# How deep a capacitor sweep reaches into the SiC band gap

An interface trap adds to the charge released during a sweep if it gives up its electron before the sweep ends. Six problems turn this condition into an energy limit and apply it to oxidised 4H-SiC.

**Model and conventions.** The capacitor is n-type. The depth $E$ of a trap is measured downward from the conduction-band edge at the interface, so $0<E<E_g$, where $E_g$ is the band gap. The temperature is $T$, Boltzmann's constant is $k$ and the elementary charge is $q$. The premises are:

- Traps are independent. Each is either empty or holds one electron, and the two states have equal degeneracy.
- The conduction band has $M$ equivalent, isotropic, parabolic valleys of mass $m^*$, and its electrons obey Boltzmann statistics.
- The capture cross-section $\sigma$ is independent of energy and temperature.
- Emission rates are independent of bias. There is no light, no tunnelling and no capture of holes.
- Traps exchange electrons with the conduction band. Exchange with the valence band is added where stated.

## Problem 1. The capture rate

Find the rate at which an empty trap captures electrons when their density at the interface is $n$.

**Solution.** With spin included, the density of states at kinetic energy $\varepsilon$ is

$$g(\varepsilon)=\frac{M(2m^*)^{3/2}}{2\pi^2\hbar^3}\sqrt{\varepsilon}.$$

If the Fermi level lies at depth $\Phi\gg kT$, then $n=N_c\exp(-\Phi/kT)$, with

$$N_c=\int_0^\infty g(\varepsilon)\exp(-\varepsilon/kT)\,d\varepsilon=2M\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

An electron has speed $\sqrt{2\varepsilon/m^*}$. Averaging with the same weight gives the mean speed, which is our definition of the thermal velocity:

$$v=\sqrt{\frac{8kT}{\pi m^*}}.$$

By the definition of a cross-section, the capture rate is $\sigma vn$. It can be written $\nu\exp(-\Phi/kT)$, where

$$\nu=\sigma vN_c=\frac{2\sigma Mm^*(kT)^2}{\pi^2\hbar^3}.$$

The prefactor $\nu$ is a frequency and grows as $T^2$.

## Problem 2. The emission rate

Use detailed balance to find the rate $e_n$ at which a filled trap emits its electron.

**Solution.** Let $f$ be the probability that the trap is filled, and let $t'$ be the running time. Capture acts on empty traps and emission on filled ones:

$$\frac{df}{dt'}=\sigma vn(1-f)-e_nf.$$

In equilibrium the two terms cancel, and $f$ is the Fermi function. In terms of depths,

$$f=\frac{1}{1+\exp[(\Phi-E)/kT]},\qquad \frac{1-f}{f}=\exp\frac{\Phi-E}{kT}.$$

Hence $e_n=\sigma vn(1-f)/f$. The Fermi level drops out and leaves

$$e_n=\sigma vN_c\exp(-E/kT)=\nu\exp(-E/kT).$$

Since emission is independent of bias by premise, this rate also holds in depletion.

## Problem 3. The energy reach

All traps are filled at $t'=0$. The gate is then stepped into depletion, so that $n=0$. Which traps have emitted after a time $t$, and how sharp is the boundary?

**Solution.** Without capture, $f=\exp(-e_nt)$. The probability that a trap is empty is

$$P(E)=1-\exp(-e_nt).$$

Define the reach $E_t$ as the depth at which the mean emission time $1/e_n$ equals $t$. Solving $\nu t\exp(-E_t/kT)=1$ for $\nu t>1$ gives

$$\boxed{E_t=kT\ln(\sigma vN_ct)}$$

In terms of the reach,

$$P(E)=1-\exp\left[-\exp\frac{E_t-E}{kT}\right].$$

At $E=E_t$ this equals $P^*=1-\exp(-1)$, or 0.632. In what follows, the *edge* is the depth at which $P=P^*$.

A given probability $P$ occurs at the depth $E=E_t-kT\ln[-\ln(1-P)]$. The fall from $P=9/10$ to $P=1/10$ therefore takes the interval

$$w=kT\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 times $kT$. The inequality $1-\exp(-y)\le y$ also gives

$$P(E)\le\exp\left(-\frac{E-E_t}{kT}\right).$$

Traps many $kT$ deeper than $E_t$ thus keep their charge during the measurement: they are frozen. Each factor of ten in $t$ or $\sigma$ moves the reach by $kT\ln 10$.

## Problem 4. The charge that is counted

Let the trap density per area and energy, $D_{it}$, be constant across the gap. How many electrons per area does the step of Problem 3 release?

**Solution.** The number is $N=D_{it}\int_0^{E_g}P\,dE$. Substitute $y=\nu t\exp(-E/kT)$, with limits $y_0=\nu t$ and $y_g=\exp[-(E_g-E_t)/kT]$:

$$N=D_{it}kT\int_{y_g}^{y_0}\frac{1-\exp(-y)}{y}\,dy.$$

With Euler's constant $\gamma$, equal to 0.577, the exponential integral obeys the identity

$$\int_0^{y_0}\frac{1-\exp(-y)}{y}\,dy=\ln y_0+\gamma+\int_{y_0}^\infty\frac{\exp(-y)}{y}\,dy.$$

The last term is below $\exp(-y_0)/y_0$. The part from $0$ to $y_g$, which must be subtracted, is below $y_g$. For $y_0\gg1$ and $y_g\ll1$, therefore,

$$N=D_{it}(E_t+\gamma kT).$$

The measurement counts the share $(E_t+\gamma kT)/E_g$ of this flat spectrum.

## Problem 5. Sweeps and refilling

(a) During a sweep of duration $t$, traps can recapture electrons. Bound the edge if the traps start filled and the final interval $t_d$ is free of capture.

(b) Return to the step, and let an empty trap refill from the valence band by emitting a hole. Assume the same prefactor $\nu$ for holes, and assume that emitted holes are drained away. Find $P(E)$.

**Solution.** (a) For any refilling rate $r(t')\ge0$,

$$\frac{df}{dt'}=r(1-f)-e_nf\ge-e_nf,$$

so $f(t)\ge\exp(-e_nt)$. The final interval begins with $f\le1$ and has $r=0$, so $f(t)\le\exp(-e_nt_d)$. Together these give

$$1-\exp(-e_nt_d)\le P\le1-\exp(-e_nt).$$

The edge lies between $E_t-kT\ln(t/t_d)$ and $E_t$. Whatever the shape of the sweep, $E_t$ is an upper limit on its depth.

(b) The argument of Problem 2, applied to the valence band, gives the hole emission rate $e_p=\nu\exp[-(E_g-E)/kT]$. Solving the rate equation with $r=e_p$ and $f(0)=1$ yields

$$P(E)=\frac{e_n}{e_n+e_p}\left\{1-\exp[-(e_n+e_p)t]\right\}.$$

The first factor equals $1/\{1+\exp[(2E-E_g)/kT]\}$. It is below $1/2$, and so below $P^*$, for $E>E_g/2$. With equal prefactors the edge therefore cannot pass midgap.

At $E=E_t$ we have $e_nt=1$ and $e_pt=\exp[-(E_g-2E_t)/kT]$. The edge of Problem 3 is recovered when $E_g-2E_t\gg kT$.

## Problem 6. A 4H-SiC capacitor at 600 K

A 4H-SiC capacitor is swept from accumulation into depletion in 100 s at 600 K. The band gap is 3.26 eV, a compiled value (Deguchi 2016, temperature not stated), which we assume to hold at both temperatures used below. Assume also a mass $m^*$ of 0.4 electron masses, 3 valleys and a cross-section of 10⁻¹⁶ cm². The results belong to the model with these assumed parameters.

(a) Find the reach and compare it with that at 300 K.

(b) Consider traps at an assumed depth of 1.2 eV with an assumed density $N_T$ of 5 × 10¹¹ cm⁻². The oxide has an assumed thickness $d$ of 50 nm and an assumed relative permittivity $\varepsilon_r$ of 4. What voltage shift does their emission produce at each temperature?

(c) Find how the edge at 600 K depends on the time spent in depletion, on valence-band refilling and on the cross-section.

**Solution.** (a) Problems 1, 3 and 4 give:

| Quantity | 300 K | 600 K |
|---|---|---|
| $kT$ (meV) | 25.9 | 51.7 |
| $N_c$ (cm⁻³) | 1.90 × 10¹⁹ | 5.39 × 10¹⁹ |
| $v$ (cm/s) | 1.70 × 10⁷ | 2.41 × 10⁷ |
| $\nu$ (s⁻¹) | 3.24 × 10¹⁰ | 1.30 × 10¹¹ |
| $\ln(\nu t)$ | 28.8 | 30.2 |
| Reach $E_t$ (eV) | 0.745 | 1.56 |
| Edge width $w$ (eV) | 0.0797 | 0.159 |
| Share of a flat spectrum counted (%) | 23.3 | 48.8 |

Doubling the temperature more than doubles the reach, because $kT$ doubles and $\nu$ rises fourfold. To reach 1.56 eV at 300 K, the measurement would have to last $\exp(E/kT)/\nu$, which is 5.18 × 10¹⁵ s.

(b) The mean emission time $1/e_n$ is 4.45 × 10⁹ s at 300 K and 0.0927 s at 600 K. Emission leaves an added positive sheet charge $qN_TP$ at the interface. At fixed band bending, this shifts the gate voltage by the magnitude

$$|\Delta V|=\frac{qN_TPd}{\varepsilon_r\varepsilon_0},$$

where $\varepsilon_0$ is the vacuum permittivity. With $P$ from Problem 3, the upper limit for a sweep, the shift is 2.54 × 10⁻⁸ V at 300 K and 1.13 V at 600 K.

At room temperature these traps are frozen and act as a fixed charge. A nitridation step that removed them would change the emission signal by at most 2.54 × 10⁻⁸ V at 300 K, but by up to 1.13 V at 600 K.

(c) Assume that the last 50 s of the sweep are free of capture. By Problem 5(a), the edge then lies at most 35.8 meV short of $E_t$.

For valence-band refilling after a step, solve $P=P^*$ with the formula of Problem 5(b). The table adds two further assumed cross-sections.

| $\sigma$ (cm²) | $E_t$ at 300 K (eV) | $E_t$ at 600 K (eV) | Edge with refilling at 600 K (eV) |
|---|---|---|---|
| 10⁻¹⁸ | 0.626 | 1.323 | 1.323 |
| 10⁻¹⁶ | 0.745 | 1.561 | 1.559 |
| 10⁻¹⁴ | 0.864 | 1.799 | 1.616 |

For the middle cross-section, refilling moves the edge by 2.5 meV. For the largest, $E_t$ exceeds the midgap depth of 1.63 eV, and refilling holds the edge just short of midgap.

The depth of the edge 100 s after a step is plotted against temperature, without refilling for all three cross-sections and with refilling for the two larger ones, the band gap being held at 3.26 eV. Without refilling the edge is the reach $E_t$, which grows almost in proportion to $T$. With refilling it follows $E_t$ until it nears midgap and then levels off just short of it, at a lower temperature for the larger cross-section.

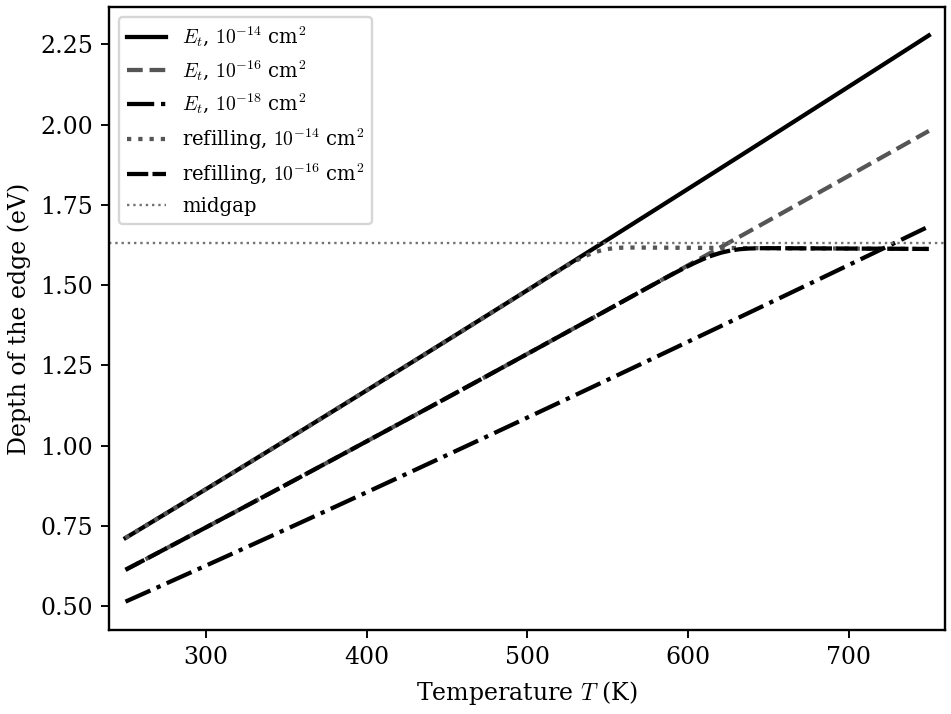

With the assumed cross-section of 10⁻¹⁶ cm², the 100 s sweep at 600 K empties traps down to at most about **1.56 eV** below the conduction band, which is 48 % of the gap. At 300 K the same sweep reaches 0.745 eV, less than a quarter of the gap, and traps many $kT$ deeper than this stay frozen.